# Threshold shift from a distributed nitride charge

> For a charge density $\rho(x)$ in a nitride of thickness $t_N$, with $x$ measured from the tunnel oxide toward the gate,
> $$\Delta V_T=-\int_0^{t_N}\rho(x)\left[\frac{t_b}{\varepsilon_b}+\frac{t_N-x}{\varepsilon_N}\right]dx .$$
> The profile enters through its total charge and its first moment; when the total charge is nonzero, these are equivalent to total charge and centroid.

The comments below are keyed to the parts of this statement. Together they derive it.

### 1. On the coordinates and symbols

The stack runs from silicon to gate:

- tunnel oxide, $-t_t<x<0$, permittivity $\varepsilon_t$;
- nitride, $0<x<t_N$, permittivity $\varepsilon_N$;
- blocking oxide, $t_N<x<t_N+t_b$, permittivity $\varepsilon_b$.

The permittivities are absolute: each is a relative permittivity times $\varepsilon_0$. The density $\rho$ is charge per volume, so its integral over $x$ is charge per area. Trapped electrons have $\rho<0$ and trapped holes have $\rho>0$. The field $E$ and the displacement $D=\varepsilon E$ are counted positive toward the gate.

### 2. On "charge density": $\rho$ is a difference

A threshold shift compares two states of one cell. Let the reference state have the charge density $\rho_0(x)$ in the insulators, including any fixed sheets at their internal interfaces. The second state has $\rho_0(x)+\rho(x)$, with $\rho$ confined to the nitride. Thus $\rho$ is the charge added since the reference state. The nitride need not be neutral in that state.

### 3. On "threshold": what is held fixed

The derivation uses five premises.

1. **Planar geometry.** All charges and potentials depend on $x$ alone. Injection that is uniform over the cell area is represented by this premise.
2. **Linear layers.** Each insulator has a constant permittivity, the same in both states.
3. **Frozen charge.** Neither $\rho_0$ nor $\rho$ changes while the gate voltage is brought to threshold.
4. **Same silicon condition.** Threshold means a prescribed surface potential $\psi_s$, at the same temperature and the same voltages on the other terminals. The silicon charge per area $Q_s$, which here includes charge at the silicon surface, is the same function of $\psi_s$ in both states. The silicon bulk is field-free.
5. **Ideal gate.** The gate is a perfect conductor, and its contact potential relative to the silicon body is the same in both states.

Premise 4 gives the equality on which the result turns:
$$\Delta\psi_s=0,\qquad \Delta Q_s=0 .$$
Here and below, $\Delta$ means the second state at its own threshold minus the reference state at its own threshold. The two gate voltages differ; the condition of the silicon does not.

### 4. On $\Delta V_T$: from voltage to field

Let $\phi$ be the electrostatic potential. The gate voltage at threshold is the sum of a contact term $V_c$, the band bending in the silicon and the potential difference across the insulators:
$$V_T=V_c+\psi_s+\phi(t_N+t_b)-\phi(-t_t).$$
Since $E=-d\phi/dx$, the last two terms equal $-\int E\,dx$ over the stack. Premises 4 and 5 make $\psi_s$ and $V_c$ cancel in the difference, which leaves
$$\Delta V_T=-\int_{-t_t}^{t_N+t_b}\Delta E\,dx=-\int_{-t_t}^{t_N+t_b}\frac{\Delta D(x)}{\varepsilon(x)}\,dx .$$
The second equality uses premise 2: because $\varepsilon(x)$ is the same in both states, the difference of the two fields is the difference of the displacements divided by $\varepsilon$.

### 5. On the field: where Gauss's law is applied

Take a box of unit area with one face in the field-free silicon bulk and the other at $x$ in the stack. By premise 1 no flux leaves through the sides. Gauss's law then equates $D(x)$ to the enclosed charge. In the reference state
$$D_0(x)=Q_s+\int_{-t_t}^{x}\rho_0(x')\,dx',$$
and in the second state
$$D_1(x)=Q_s+\int_{-t_t}^{x}\left[\rho_0(x')+\rho(x')\right]dx'.$$
The same $Q_s$ stands in both lines because both states are at threshold. Subtraction removes $Q_s$ and $\rho_0$:
$$\Delta D(x)=\begin{cases}0, & -t_t<x<0,\\[2pt] \displaystyle\int_0^x\rho(x')\,dx', & 0<x<t_N,\\[6pt] Q, & t_N<x<t_N+t_b,\end{cases}
\qquad Q=\int_0^{t_N}\rho(x)\,dx .$$

### 6. On the missing tunnel oxide

The first line of $\Delta D$ explains why $t_t$ and $\varepsilon_t$ are absent from the shift. The field in the tunnel oxide is fixed by $Q_s$ and by the background charge, and both are equal at the two thresholds. The tunnel oxide therefore has the same voltage across it in both states. That voltage contributes to each $V_T$ and cancels in $\Delta V_T$.

The added flux has to end on the gate. Just inside the blocking oxide at the gate, $\Delta D=Q$, so the charge per area on the gate changes by $-Q$. This is where premise 5 is needed: a gate whose internal potential drop depended on its charge would add another term to the difference.

### 7. On the integral: a double integral comes first

Insert $\Delta D$ into the voltage difference. The tunnel oxide gives zero. The blocking oxide has a constant $\Delta D=Q$ over the length $t_b$. Hence
$$\Delta V_T=-\frac{1}{\varepsilon_N}\int_0^{t_N}\left[\int_0^x\rho(x')\,dx'\right]dx-\frac{t_b}{\varepsilon_b}\,Q .$$
The inner integral collects charge up to $x$; the outer one adds up the voltage which that charge produces.

To reduce this to a single integral, exchange the order of integration. The domain is the triangle $0<x'<x<t_N$. For a fixed $x'$, the outer variable $x$ runs from $x'$ to $t_N$, a length of $t_N-x'$. Therefore
$$\int_0^{t_N}\int_0^x\rho(x')\,dx'\,dx=\int_0^{t_N}\rho(x')\left[\int_{x'}^{t_N}dx\right]dx'=\int_0^{t_N}(t_N-x')\,\rho(x')\,dx'.$$
Fubini's theorem permits the exchange when $\int_0^{t_N}|\rho|\,dx$ is finite. Renaming $x'$ as $x$ and writing $Q$ as the integral of $\rho$ gives
$$\Delta V_T=-\int_0^{t_N}\rho(x)\,w(x)\,dx,\qquad w(x)=\frac{t_b}{\varepsilon_b}+\frac{t_N-x}{\varepsilon_N},$$
which is the stated result.

### 8. On the bracket: an inverse capacitance to the gate

Put all the charge in one sheet $\sigma$ per area at $x=s$. Then $\Delta D$ is zero below $s$ and equals $\sigma$ above it. The voltage integral covers the remaining nitride and the blocking oxide:
$$\Delta V_T=-\sigma\left[\frac{t_N-s}{\varepsilon_N}+\frac{t_b}{\varepsilon_b}\right]=-\sigma\,w(s).$$
The two terms are the inverse capacitances per area of two layers in series. So $1/w(s)$ is the capacitance per area between the plane $s$ and the gate. The general result is the sum over such sheets with $\sigma=\rho(s)\,ds$.

This also settles charge at the nitride boundaries. A sheet at $x=0$ has weight $w(0)$ and a sheet at $x=t_N$ has weight $w(t_N)$. Such sheets are added to the integral as separate terms $-\sigma w$.

The sign follows as well. Since $w>0$, added electrons give $\Delta V_T>0$ and added holes give $\Delta V_T<0$.

### 9. On "total charge and centroid"

The weight $w$ is a constant plus a multiple of $x$. Define the first moment $M=\int_0^{t_N}x\,\rho(x)\,dx$. Expanding the bracket gives
$$\Delta V_T=-Q\left[\frac{t_b}{\varepsilon_b}+\frac{t_N}{\varepsilon_N}\right]+\frac{M}{\varepsilon_N}.$$
For $Q\neq0$ the centroid is $\bar x=M/Q$, and
$$\Delta V_T=-Q\left[\frac{t_b}{\varepsilon_b}+\frac{t_N-\bar x}{\varepsilon_N}\right].$$
Two profiles with the same $Q$ and the same $\bar x$ thus give the same shift, whatever their shapes.

The case $Q=0$ needs the form with $M$. Equal amounts of trapped electrons and holes have no centroid, yet they shift the threshold by $M/\varepsilon_N$ if their moments do not cancel. With holes nearer the gate and electrons nearer the silicon, $M>0$ and the threshold rises.

If $\rho$ has one sign, $\bar x$ lies between $0$ and $t_N$. If both signs are present, the quotient $M/Q$ can lie outside the nitride; the formula still holds, because it is an algebraic rewriting of the integral.

### 10. On the hidden condition: a uniform nitride permittivity

Let $\varepsilon_N$ depend on $x$, with the other premises kept. The exchange of integrals in comment 7 then gives
$$w(x)=\frac{t_b}{\varepsilon_b}+\int_x^{t_N}\frac{dx'}{\varepsilon_N(x')},\qquad \frac{dw}{dx}=-\frac{1}{\varepsilon_N(x)},$$
where the derivative is taken at points of continuity of $\varepsilon_N$. The weight is a straight line when $\varepsilon_N$ is uniform.

Suppose that $w$ is not a straight line. Place sheets $\sigma$, $-2\sigma$ and $\sigma$ at $x-h$, $x$ and $x+h$. Their total charge is zero and their first moment is zero, but their shift is
$$-\sigma\left[w(x-h)-2w(x)+w(x+h)\right].$$
A continuous function for which this bracket vanishes at every admissible $x$ and $h$ is a straight line. So some choice of $x$ and $h$ gives a nonzero shift, and two moments no longer suffice. The reduction to $Q$ and $M$ therefore rests on the uniform permittivity of the nitride.

### 11. On reading the result backwards

One measured shift does not determine both $Q$ and $\bar x$. For trapped electrons with $N$ per area, $Q=-qN$, where $q>0$ is the elementary charge. Since $w$ decreases from $x=0$ to $x=t_N$, the inequality $w(t_N)\le w(\bar x)\le w(0)$ yields
$$\frac{\Delta V_T}{q\,w(0)}\le N\le\frac{\Delta V_T}{q\,w(t_N)} .$$

A change of shift does not prove a loss of charge either. If charge moves within the nitride at constant $Q\neq0$, the shift changes by
$$\delta(\Delta V_T)=\frac{Q}{\varepsilon_N}\,\delta\bar x .$$
For electrons, motion of the centroid toward the gate lowers the threshold although no electron has left.

### 12. Numerical illustration: a planar SONOS stack

The stack has a tunnel oxide of 2 nm, a nitride of 6 nm and a blocking oxide of 5 nm. The model assumes relative permittivities of 4 for the blocking oxide and 7.5 for the nitride. It also assumes that the added electrons have the density
$$n(x)=n_0e^{-x/\lambda},\qquad \rho(x)=-q\,n(x),$$
with an assumed $n_0$ of 2 × 10¹⁹ cm$^{-3}$ and an assumed decay length $\lambda$ of 3 nm.

Direct integration gives the number of electrons per area,
$$N=\int_0^{t_N}n\,dx=n_0\lambda\left(1-e^{-t_N/\lambda}\right).$$
Integration by parts gives the first moment of the electron density,
$$\int_0^{t_N}x\,n\,dx=n_0\lambda^2\left[1-\left(1+\frac{t_N}{\lambda}\right)e^{-t_N/\lambda}\right].$$
Their quotient is the centroid,
$$\bar x=\lambda-\frac{t_N}{e^{t_N/\lambda}-1}.$$

The numbers are $N$ = 5.19 × 10¹² cm$^{-2}$ and $\bar x$ = 2.06 nm. With $Q=-qN$, the threshold shift is
$$\Delta V_T=qN\left[\frac{t_b}{\varepsilon_b}+\frac{t_N-\bar x}{\varepsilon_N}\right],$$
which equals **1.67 V**. The blocking-oxide term contributes 1.17 V and the nitride term 0.493 V.

The same number of electrons in other positions gives the following shifts in this model.

| Position of the electrons | Centroid (nm) | $\Delta V_T$ (V) |
|---|---:|---:|
| Sheet at the tunnel oxide | 0 | 1.92 |
| Exponential profile | 2.06 | 1.67 |
| Uniform over the nitride | 3 | 1.55 |
| Sheet at the blocking oxide | 6 | 1.17 |

Spreading the exponential profile into the uniform one lowers the threshold by 0.118 V at constant charge. Conversely, if the shift of 1.67 V were the sole datum, the bounds of comment 11 would place $N$ between 4.49 × 10¹² cm$^{-2}$ and 7.37 × 10¹² cm$^{-2}$. The thickness of the tunnel oxide enters none of these shifts, because its voltage is the same at both thresholds.

The exponential profile and a single sheet at its centroid produce different potentials inside the nitride, but the same potential throughout the blocking oxide and hence the same $\Delta V_T$ at the gate. The curves give the potential change $\Delta\phi(x)$ between the two thresholds, relative to the silicon surface, for the stack above with $N$ fixed at 5.19 × 10¹² cm$^{-2}$. All of them are zero across the tunnel oxide, and the sheets at the two nitride boundaries end at the largest and smallest shifts, 1.92 V and 1.17 V.

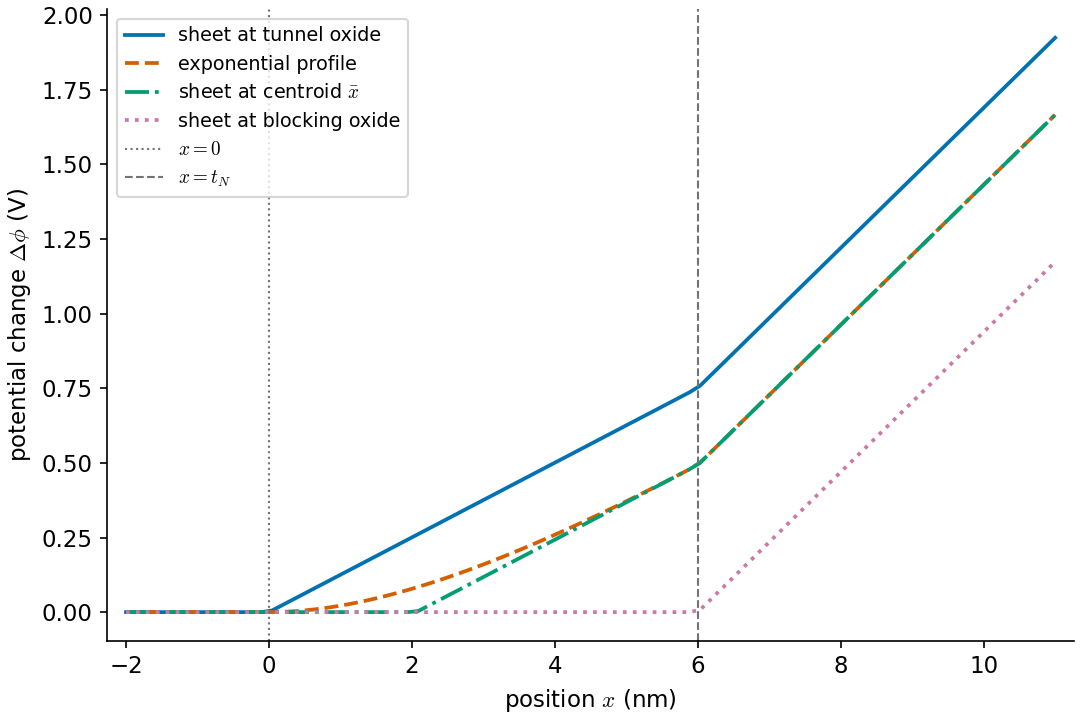

